# Switch resistance and hidden capacitance of a two-input NAND from four discharge areas

## The data and the question

I have a two-input NAND in 180 nm CMOS, driving an external load $C_x$ of 20 fF and then of 40 fF. One input is already high, the other steps high at $t=0$, and the output falls from $V_0$ to ground. For each run I have the normalised area under the falling output,

$$T=\frac{1}{V_0}\int_0^\infty V_\text{out}(t)\,dt .$$

The readings are made for this exercise and rounded to a tenth of a picosecond. "Top last" means that the transistor next to the output switches on last; "bottom last" means the one next to ground.

| External load | Top last | Bottom last |
|---|---|---|
| 20 fF | $t_1$ = 180.4 ps | $b_1$ = 191.7 ps |
| 40 fF | $t_2$ = 339.6 ps | $b_2$ = 352.1 ps |

Each reading has an independent standard uncertainty $\sigma$ = 0.5 ps, and I take the external loads as known.

I want three numbers: the resistance $R$ of one conducting transistor, the capacitance $C_i$ of the node between the two transistors, and the gate's own capacitance $C_p$ at the output. The total output capacitance is then $C_L=C_x+C_p$.

My model treats each conducting transistor as a linear resistance $R$, all capacitances as constant and grounded, and the input step as instantaneous. The pull-up network is off from $t=0$.

## Forward model: a charge count

I do the count for $n$ switches in series, since it costs no more than for two. Node 0 is ground, node $n$ is the output, and switch $j$ joins nodes $j-1$ and $j$. Node $k$ has capacitance $C_k$ and voltage $V_k(t)$.

All charge leaving nodes $j,j+1,\dots,n$ passes through switch $j$, so

$$\frac{V_j-V_{j-1}}{R}=-\sum_{k=j}^{n}C_k\frac{dV_k}{dt}.$$

Every node ends at ground. Integrating over all time gives

$$\int_0^\infty (V_j-V_{j-1})\,dt=R\sum_{k=j}^{n}C_kV_k(0).$$

When I add these equations for $j=1$ to $n$, the left side telescopes to the output area. On the right, $C_k$ appears once for each switch below it, $k$ times in all:

$$T=\frac{R}{V_0}\sum_{k=1}^{n}k\,C_kV_k(0).$$

Integration by parts turns the same area into $-\int_0^\infty t\,(dV_\text{out}/dt)\,dt/V_0$, the first moment of the output's fall. This is the Elmore time when all nodes start at $V_0$. I keep the area definition for other starting voltages too.

The switching order sets the starting voltages:

- **Bottom last.** The upper switches are closed beforehand and connect the internal nodes to the high output. All nodes start at $V_0$. With $C_k=C_i$ inside the stack and $C_n=C_L$,

$$T_\text{bot}=nRC_L+\frac{n(n-1)}{2}RC_i .$$

- **Top last.** The lower switches are closed beforehand and connect the internal nodes to ground. The output alone starts at $V_0$, so

$$T_\text{top}=nRC_L .$$

The internal nodes still charge and discharge during the top-last transient. They drop out of the area because their initial charge is zero.

For my NAND, $n=2$:

$$T_\text{top}=2R(C_x+C_p),\qquad T_\text{bot}=2R(C_x+C_p)+RC_i .$$

## Inversion

Both lines are linear in $C_x$ with the same slope $s=2R$, and they are separated by a constant $d=RC_i$. I have four readings for three unknowns, so I use least squares with equal weights. Let $\Delta$ be the difference of the two external loads and $\bar C$ their mean. The fit reduces to three combinations:

$$M=\frac{t_1+b_1+t_2+b_2}{4},$$

$$d=\frac{(b_1-t_1)+(b_2-t_2)}{2},$$

$$s=\frac{(t_2-t_1)+(b_2-b_1)}{2\Delta}.$$

Here $M$ is the mean reading, which the model sets equal to $s(\bar C+C_p)+d/2$. Solving for the parameters,

$$R=\frac{s}{2},\qquad C_i=\frac{2d}{s},\qquad C_p=\frac{M-d/2}{s}-\bar C .$$

The numbers are $M$ = 265.95 ps, $d$ = 11.9 ps and $s$ = 7.990 kΩ. From these I get

- $R$ = 3.995 kΩ,
- $C_i$ = 2.98 fF,
- $C_p$ = 2.54 fF.

## Does the fourth reading agree?

The model says that the gap between the two switching orders does not depend on the load. The fourth reading lets me test this through

$$\kappa=(b_2-t_2)-(b_1-t_1),$$

which should vanish apart from reading errors. Four independent readings enter with weights $\pm1$, so its standard uncertainty is $2\sigma$. I find $\kappa$ = 1.2 ps against $2\sigma$ = 1.0 ps. The departure is less than two standard uncertainties, and I keep the model.

Putting the inferred parameters back into the forward model gives:

| External load | Top last, fitted | Bottom last, fitted |
|---|---|---|
| 20 fF | 180.1 ps | 192.0 ps |
| 40 fF | 339.9 ps | 351.8 ps |

Each fitted value misses its reading by $|\kappa|/4$, with signs that alternate around the table.

## How the reading errors carry through

The weights that form $M$, $d$ and $s$ are mutually orthogonal. With independent, equal reading errors the three combinations are therefore uncorrelated, and their standard uncertainties follow from the sums of squared weights:

$$u(M)=\frac{\sigma}{2},\qquad u(d)=\sigma,\qquad u(s)=\frac{\sigma}{\Delta}.$$

I propagate from these to first order. The resistance is half the slope, so

$$u(R)=\frac{\sigma}{2\Delta}.$$

The internal capacitance is a quotient, so relative variances add:

$$\left(\frac{u(C_i)}{C_i}\right)^2=\left(\frac{\sigma}{d}\right)^2+\left(\frac{\sigma}{s\Delta}\right)^2 .$$

For the output capacitance the derivatives with respect to $M$, $d$ and $s$ are $1/s$, $-1/(2s)$ and $-(C_p+\bar C)/s$. Hence

$$u(C_p)=\frac{\sigma}{s}\sqrt{\frac12+\left(\frac{C_p+\bar C}{\Delta}\right)^2}.$$

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $R$ | 3.995 kΩ | 0.013 kΩ |
| $C_i$ | 2.98 fF | 0.13 fF |
| $C_p$ | 2.54 fF | 0.11 fF |

The relative uncertainty of $C_i$ is 4.2 %, that of $R$ is 0.31 %. The reason is in the formula for $C_i$: the gap $d$ is less than a tenth of $s\Delta$, while both carry the same absolute uncertainty $\sigma$. To sharpen $C_i$ I should repeat the comparison of switching orders. A wider spread of loads would mainly help $R$ and $C_p$.

## Errors that the fit cannot see

Shared errors need their own bookkeeping, because averaging does not remove them.

1. **A common offset $\delta$ on all four readings.** It moves $M$ and leaves $d$ and $s$ alone, so $C_p$ shifts by $\delta/s$. An offset as large as $\sigma$ would shift it by 0.063 fF.
2. **An offset $\epsilon$ on both bottom-last readings.** Here $d$ rises by $\epsilon$ and $M$ by $\epsilon/2$. The combination $M-d/2$ is unchanged, so $C_p$ is safe, but $C_i$ shifts by $\epsilon/R$. For $\epsilon=\sigma$ that is 0.13 fF.
3. **A common scale error of the time axis.** All readings are multiplied by the same factor. $R$ takes up the factor, and both capacitances, being ratios of times to a slope, stay put.

The two offsets leave $\kappa$ unchanged. My consistency test therefore says nothing about them.

Two premises also hide inside $C_i$. If the internal node starts the bottom-last run at $\theta V_0$ instead of $V_0$, the charge count gives $d=\theta RC_i$, and what I have inferred is the product $\theta C_i$. If the bottom and top resistances differ, say $R_1$ and $R_2$, the count gives $s=R_1+R_2$ and $d=R_1C_i$. The four areas cannot separate these possibilities; I rely on $\theta=1$ and $R_1=R_2$.

## Could I have used half-level crossings?

It is tempting to read the time at which the output crosses $V_0/2$ and divide by $\ln 2$, as for a single exponential. I test this with the inferred parameters at the smaller load.

With $x=t/(RC_L)$, $q=C_i/C_L$ and voltages in units of $V_0$, the two nodes obey

$$\frac{dv_2}{dx}=v_1-v_2,\qquad q\frac{dv_1}{dx}=v_2-2v_1 .$$

A trial solution $e^{-\lambda x}$ gives $q\lambda^2-(2+q)\lambda+1=0$, with roots $\lambda_1<\lambda_2$. For a starting value $v_1(0)=\theta$ and $v_2(0)=1$, the slow part of the output has amplitude

$$A=\frac{\lambda_2-1+\theta}{\lambda_2-\lambda_1}.$$

At the half-level crossings the fast exponential has fallen below one millionth, so I drop it. The two orders, $\theta=1$ and $\theta=0$, then differ in crossing time by

$$\Delta x=\frac{1}{\lambda_1}\ln\frac{\lambda_2}{\lambda_2-1}=q\left(1+\frac{1}{2\lambda_2}+\dots\right),$$

where I used $\lambda_1\lambda_2=1/q$. To leading order in $q$ the crossing times differ by the full $RC_i$, with no factor $\ln 2$.

In numbers, the crossings come at 122.6 ps (top last) and 134.9 ps (bottom last). Their gap is 12.3 ps, beside $RC_i$ = 11.9 ps. Dividing both crossings by $\ln 2$ would inflate the inferred $RC_i$ by a factor of 1.49. I stay with the areas.

The output falls later with the bottom transistor switching last than with the top one last, as the node voltages plotted here show for the inferred $R$, $C_i$ and $C_p$ and an external load of 20 fF. The internal node starts at $V_0$ in the first case and at ground in the second. Its two curves soon draw close, but the outputs still cross the half level one after the other.

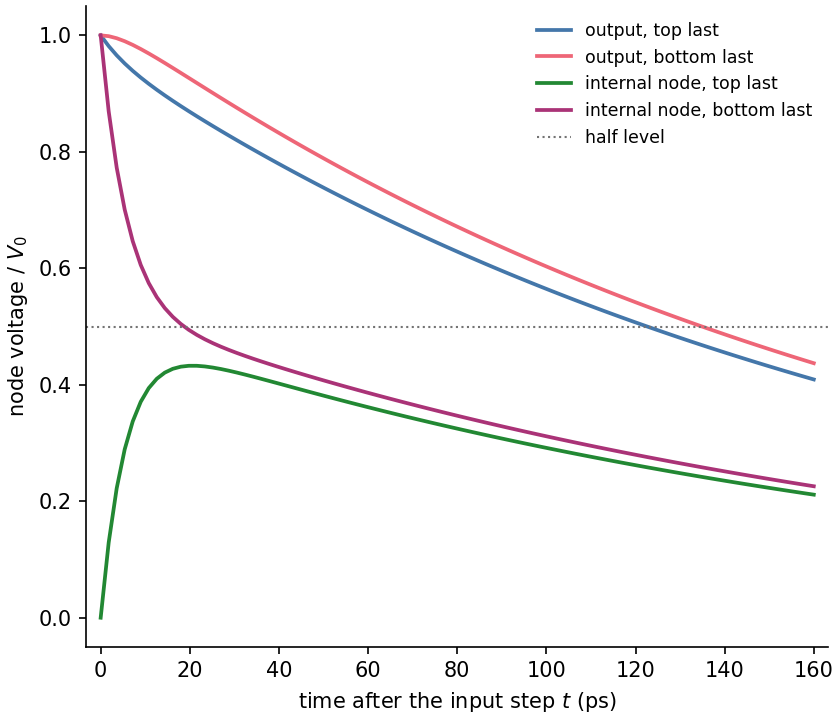

## What the inferred numbers say about a taller stack

I now apply the parameters to four series transistors, assuming the same $R$, $C_i$ and $C_p$ and an external load of 20 fF. The areas are

$$T_\text{top}=4RC_L,\qquad T_\text{bot}=4RC_L+6RC_i .$$

$R$, $C_i$ and $C_p$ share the errors of $s$ and $d$, so I must not combine their uncertainties as if they were independent. Going back to $M$, $d$ and $s$, I find for $n$ switches at the smaller load

$$u(T_\text{top})=\frac{\sqrt3\,n}{4}\,\sigma,\qquad u(T_\text{bot})=\frac{n}{4}\sqrt{4n^2-12n+11}\;\sigma .$$

For $n=4$ this gives $T_\text{top}$ = 360.2 ps with uncertainty 0.87 ps, and $T_\text{bot}$ = 431.6 ps with uncertainty 2.6 ps. The second uncertainty grows as $n^2$ for large $n$, because the quadratic term multiplies the error of the small gap $d$ along with the gap itself.